# Cubic transverse Zeeman splitting of the heavy doublet: a boron acceptor in uniaxially strained silicon

## Problem

A hole is bound to a boron acceptor in silicon. I model its ground manifold as an isolated quartet with $J=3/2$, and I count hole energies, so that a lower level is the more stable one for the hole. The crystal axes $[100]$, $[010]$, $[001]$ are $x$, $y$, $z$.

**Stress.** A compressive stress of magnitude $p=$ 20 MPa acts along $z$; the side faces are free. Tension counts as positive, so $\sigma_{zz}=-p$. The compiled elastic constants of silicon are $C_{11}=$ 165.64 GPa and $C_{12}=$ 63.94 GPa (Oses 2018, temperature not stated).

**Strain coupling.** Apart from a shift common to all four levels,

$$H_\varepsilon=\beta\sum_{i=x,y,z}\left(J_i^2-\tfrac54\right)\varepsilon_{ii},$$

with an assumed deformation potential $\beta=$ −1.5 eV. The stress produces no shear strain, so no shear term appears.

**Zeeman coupling.** $H_Z=g\mu_B\,\mathbf B\cdot\mathbf J$, with $\mathbf J$ in units of $\hbar$ and an assumed $g=$ 1.1. The field is $B=$ 0.5 T along $x$, unless another field is stated.

Tasks:

1. Find the strain parameter $D$ in $H=D(J_z^2-\tfrac54)+bJ_x$, where $b=g\mu_BB$.
2. Derive the splitting $\delta$ of the $m_J=\pm3/2$ doublet for any $b$, and its form at small $b$.
3. Evaluate $\delta$ at the given field and find the linear transverse g-factor.
4. Find the transverse field at which the doublet splits by $hf$ with $f=$ 1 GHz.
5. Find the tilt of the field out of the $xy$ plane at which the ordinary longitudinal splitting equals the transverse one.
6. Find what changes when the stress is reversed, and what a term $q\mu_BB\,J_x^3$ would add.

The energies below belong to this model, because they rest on the assumed $\beta$ and $g$.

## Solution

### 1. From stress to $D$

By symmetry $\varepsilon_{xx}=\varepsilon_{yy}$. Hooke's law for a cubic crystal gives

$$\sigma_{zz}=C_{11}\varepsilon_{zz}+2C_{12}\varepsilon_{xx},\qquad
0=\sigma_{xx}=(C_{11}+C_{12})\varepsilon_{xx}+C_{12}\varepsilon_{zz}.$$

I subtract the second equation from the first:

$$\sigma_{zz}=(C_{11}-C_{12})(\varepsilon_{zz}-\varepsilon_{xx}).$$

The difference of the strains is all I need. To see this, I use $J_x^2+J_y^2+J_z^2=15/4$, from which

$$\left(J_x^2-\tfrac54\right)+\left(J_y^2-\tfrac54\right)=-\left(J_z^2-\tfrac54\right).$$

The strain term therefore becomes

$$H_\varepsilon=\beta(\varepsilon_{zz}-\varepsilon_{xx})\left(J_z^2-\tfrac54\right),
\qquad
D=\beta(\varepsilon_{zz}-\varepsilon_{xx})=-\frac{\beta p}{C_{11}-C_{12}}.$$

With $C_{11}-C_{12}=$ 102 GPa, the strain difference is −1.97 × 10⁻⁴. Multiplied by $\beta$ in eV, it gives

$D=$ 0.295 meV.

Since $J_z^2-\tfrac54$ equals $+1$ for $m_J=\pm3/2$ and $-1$ for $m_J=\pm1/2$, the heavy doublet sits at $+D$ and the light doublet at $-D$. Their separation is $2D=$ 0.590 meV. Under this compression the heavy doublet is the upper one.

### 2. The splitting for any transverse field

In the order $m_J=3/2,\,1/2,\,-1/2,\,-3/2$, the Hamiltonian is

$$H=\begin{pmatrix}
D&\frac{\sqrt3}{2}b&0&0\\
\frac{\sqrt3}{2}b&-D&b&0\\
0&b&-D&\frac{\sqrt3}{2}b\\
0&0&\frac{\sqrt3}{2}b&D
\end{pmatrix}.$$

The matrix is unchanged when I swap $m_J\leftrightarrow-m_J$. So I use the combinations

$$|h_s\rangle=\frac{|3/2\rangle+s|-3/2\rangle}{\sqrt2},\qquad
|l_s\rangle=\frac{|1/2\rangle+s|-1/2\rangle}{\sqrt2},\qquad s=\pm1.$$

States of different $s$ do not couple. The coupling between $|1/2\rangle$ and $|-1/2\rangle$ gives $|l_s\rangle$ an energy $sb$, and each block is

$$H_s=\begin{pmatrix}D&\frac{\sqrt3}{2}b\\ \frac{\sqrt3}{2}b&-D+sb\end{pmatrix}.$$

The mean of its diagonal is $sb/2$, and half the difference is $D-sb/2$. The eigenvalues are therefore

$$E_{s,\pm}=\frac{sb}{2}\pm S_s,\qquad
S_s=\sqrt{\left(D-\frac{sb}{2}\right)^2+\frac{3b^2}{4}}=\sqrt{D^2-sDb+b^2}.$$

For $D>0$ the upper sign connects to $+D$ at zero field, which is the heavy doublet. I subtract its $s=-1$ level from its $s=+1$ level:

$$\delta=E_{+,+}-E_{-,+}=b+\sqrt{D^2-Db+b^2}-\sqrt{D^2+Db+b^2}.$$

For negative $b$ this expression changes sign, so the splitting is $|\delta|$ in general. Below I take $b>0$.

**Form without cancellation.** The two roots nearly cancel $b$ at small field. Since $S_-^2-S_+^2=2Db$, I can write $S_--S_+=2Db/(S_++S_-)$, and then

$$\delta=b\left(1-\frac{2D}{S_++S_-}\right).$$

Squaring the sum of the roots gives

$$(S_++S_-)^2=2(D^2+b^2)+2\sqrt{D^4+D^2b^2+b^4}.$$

This exceeds $4D^2$ for $b>0$, so $\delta$ is positive. It also grows with $b$, so $\delta$ grows steadily with the field, and each splitting belongs to one positive field. The same square exceeds $4b^2$, hence $S_++S_->b$: the heavy levels remain above both light levels, and the labels stay valid at every $b$.

**Small field.** Let $x=b/D$ and $u=x+x^2$. Through third order,

$$\sqrt{1+u}=1+\frac u2-\frac{u^2}{8}+\frac{u^3}{16}+\dots
=1+\frac x2+\frac{3x^2}{8}-\frac{3x^3}{16}+\dots$$

The other root follows from $x\to-x$. In the difference the even powers cancel, and the linear part of the roots, $-x$, cancels the explicit $+x$. What remains is $3x^3/8$. Carried to fifth order, the same expansion gives

$$\frac{\delta}{D}=\frac38x^3-\frac{15}{128}x^5+\dots,
\qquad\text{so}\qquad
|\delta|\simeq\frac{3|b|^3}{8D^2}.$$

**Check by perturbation theory.** $J_x$ changes $m_J$ by one, so it takes three steps to connect $|3/2\rangle$ with $|-3/2\rangle$. The two intermediate states lie $2D$ below the heavy doublet. The third-order coupling is

$$\frac{\left(\frac{\sqrt3}{2}b\right)(b)\left(\frac{\sqrt3}{2}b\right)}{(2D)^2}=\frac{3b^3}{16D^2}.$$

No further third-order term arises, because $J_x$ has no matrix element inside the heavy doublet. A coupling splits two degenerate levels by twice its size, which gives $3b^3/(8D^2)$ again.

### 3. Numbers at the given field

The Zeeman energy is

$b=g\mu_BB=$ 0.0318 meV, so that $x=b/D=$ 0.108.

The cubic law then gives

$\delta\simeq 3b^3/(8D^2)=$ 1.39 × 10⁻⁴ meV, or $\delta/h\simeq$ 33.6 MHz.

The full formula gives $\delta/h=$ 33.5 MHz. The cubic law is high by 0.37 percent. The fifth-order term accounts for this: relative to the cubic term it is $-5x^2/16$, which is −0.36 percent here.

For the same field along $z$, the heavy levels would lie at $D\pm\tfrac32b$. Their splitting would be $3b$, or $3b/h=$ 23.1 GHz. Turning the field from $z$ to $x$ thus divides the splitting by 689.

I define the transverse g-factor through $\delta=g_\perp\mu_BB$. At small field

$$g_\perp(B)\simeq\frac{3g^3\mu_B^2B^2}{8D^2}\longrightarrow0\quad\text{as }B\to0.$$

The linear transverse g-factor is zero. At 0.5 T the ratio $\delta/(\mu_BB)$ is 0.00479, against a longitudinal g-factor $3g=$ 3.30.

A few fields show the trend:

| $B$ (T) | $b/D$ | cubic law, $\delta/h$ (MHz) | full formula, $\delta/h$ (MHz) |
|---|---|---|---|
| 0.25 | 0.0540 | 4.20 | 4.20 |
| 0.5 | 0.108 | 33.6 | 33.5 |
| 1 | 0.216 | 269 | 265 |
| 2 | 0.432 | 2150 | 2020 |

Each row doubles the field of the row above, so the cubic entry grows by a factor of 8. The full entries lie below the cubic ones, as the negative fifth-order term requires at small $x$.

The full transverse splitting follows the cubic law at low field and bends away below it around $b=D$, which is reached at 4.63 T. The figure shows both against the field on logarithmic axes, together with the longitudinal splitting $3b$, for a fixed stress of 20 MPa, $\beta=$ −1.5 eV and $g=$ 1.1. The gap between the longitudinal and transverse curves narrows as the field grows.

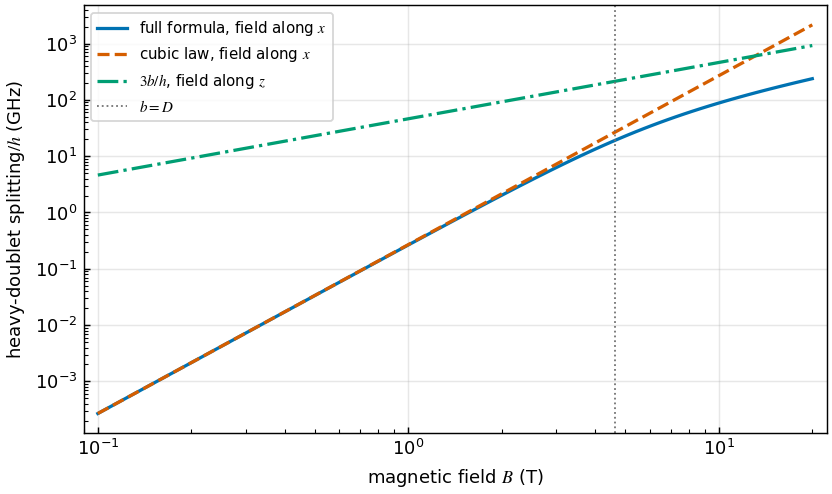

### 4. Field for a chosen qubit frequency

I set $\delta=hf$ with $f=$ 1 GHz. This energy is $hf=$ 0.00414 meV. Inverting the cubic law,

$$b_3=D\left(\frac{8hf}{3D}\right)^{1/3},\qquad
B_3=\frac{b_3}{g\mu_B}.$$

This gives $B_3=$ 1.549 T.

The next correction comes from $hf=\tfrac38Dx^3(1-\tfrac{5}{16}x^2)$. With $x_3=b_3/D=$ 0.334, I put $x=x_3(1+\eta)$ and keep the first order in $\eta$ and in $x_3^2$:

$$1=(1+3\eta)\left(1-\frac5{16}x_3^2\right)
\quad\Rightarrow\quad
\eta=\frac{5}{48}x_3^2.$$

The corrected field is 1.567 T. Solving the full equation

$$x+\sqrt{1-x+x^2}-\sqrt{1+x+x^2}=\frac{hf}{D}$$

numerically gives $x=$ 0.3385 and

$B=xD/(g\mu_B)=$ 1.568 T.

The cubic law also shows how the required field depends on stress. At fixed $f$, $B_3\propto D^{2/3}\propto p^{2/3}$, so doubling the stress multiplies $B_3$ by 1.59.

### 5. Tilt of the field out of the plane

Now I tilt the field by an angle $\theta$ from $x$ towards $z$. Then $b_x=b\cos\theta$ and $b_z=b\sin\theta$. To leading order in $b_x/D$ and $b_z/D$, the heavy doublet has the effective Hamiltonian

$$H_h=\text{const}+\begin{pmatrix}\frac32b_z&\frac12\delta\\ \frac12\delta&-\frac32b_z\end{pmatrix},$$

where the off-diagonal element is the three-step coupling found above. Its splitting is

$$\Delta_h=\sqrt{(3b_z)^2+\delta^2}.$$

The longitudinal part equals the transverse part when $3b\sin\theta_c=\delta$. For small $\theta_c$ I may evaluate $\delta$ at $b_x=b$, and so

$$\sin\theta_c=\frac{\delta}{3b}\simeq\frac{b^2}{8D^2}.$$

At 0.5 T this angle is $\theta_c=$ 0.0831 degrees. At this tilt the splitting has grown from $\delta$ to $\sqrt2\,\delta$, or 47.4 MHz. Direct diagonalisation of the tilted four-level Hamiltonian gives 47.3 MHz.

For a tilt well below $\theta_c$, $3b_z$ is small compared with $\delta$, and the splitting $\Delta_h$ is close to $\delta$. The angle $\theta_c$ grows as $B^2$ within the cubic regime, because the transverse splitting grows as $B^3$ and the longitudinal one as $B$.

### 6. Reversed stress and a cubic Zeeman term

**Reversed stress.** Tension of the same magnitude replaces $D$ by $-D$. The Hamiltonian obeys

$$H(-D,b)=-H(D,-b).$$

A rotation by $\pi$ about $z$ turns $J_x$ into $-J_x$ and leaves $J_z^2$ alone, so $H(D,-b)$ has the same levels as $H(D,b)$. Reversing the stress thus turns the level diagram upside down. The heavy doublet becomes the ground doublet of the hole, with the same splitting:

$$|\delta|=\left||b|+\sqrt{D^2-|D||b|+b^2}-\sqrt{D^2+|D||b|+b^2}\right|.$$

The numbers of parts 3 and 4 carry over to tension without change.

**A term in $J_x^3$.** The zero linear g-factor rests on the form $g\mu_B\mathbf B\cdot\mathbf J$. Suppose that a field along $x$ also brings in $q\mu_BB\,J_x^3$ with a dimensionless $q$. This operator makes three steps at once:

$$\langle3/2|J_x^3|-3/2\rangle=\frac{\sqrt3}{2}\cdot1\cdot\frac{\sqrt3}{2}=\frac34.$$

Its diagonal elements in the heavy doublet vanish, since three single steps cannot return to the starting $m_J$. First-order degenerate perturbation theory then gives a splitting linear in the field,

$$\delta_q=\frac32|q|\mu_BB,$$

so the linear transverse g-factor becomes $\tfrac32|q|$. It matches the splitting of part 3 when

$$|q|=\frac{2\delta}{3\mu_BB},$$

which is 0.00319 at 0.5 T.

## Result

For the isolated quartet with isotropic Zeeman coupling and a field exactly perpendicular to the strain axis,

$$|\delta|=\left|b+\sqrt{D^2-Db+b^2}-\sqrt{D^2+Db+b^2}\right|\simeq\frac{3|b|^3}{8D^2}\qquad(D>0,\ |b|\ll D).$$

With $D=$ 0.295 meV, the heavy doublet splits by 33.5 MHz at 0.5 T, and it reaches 1 GHz at 1.57 T.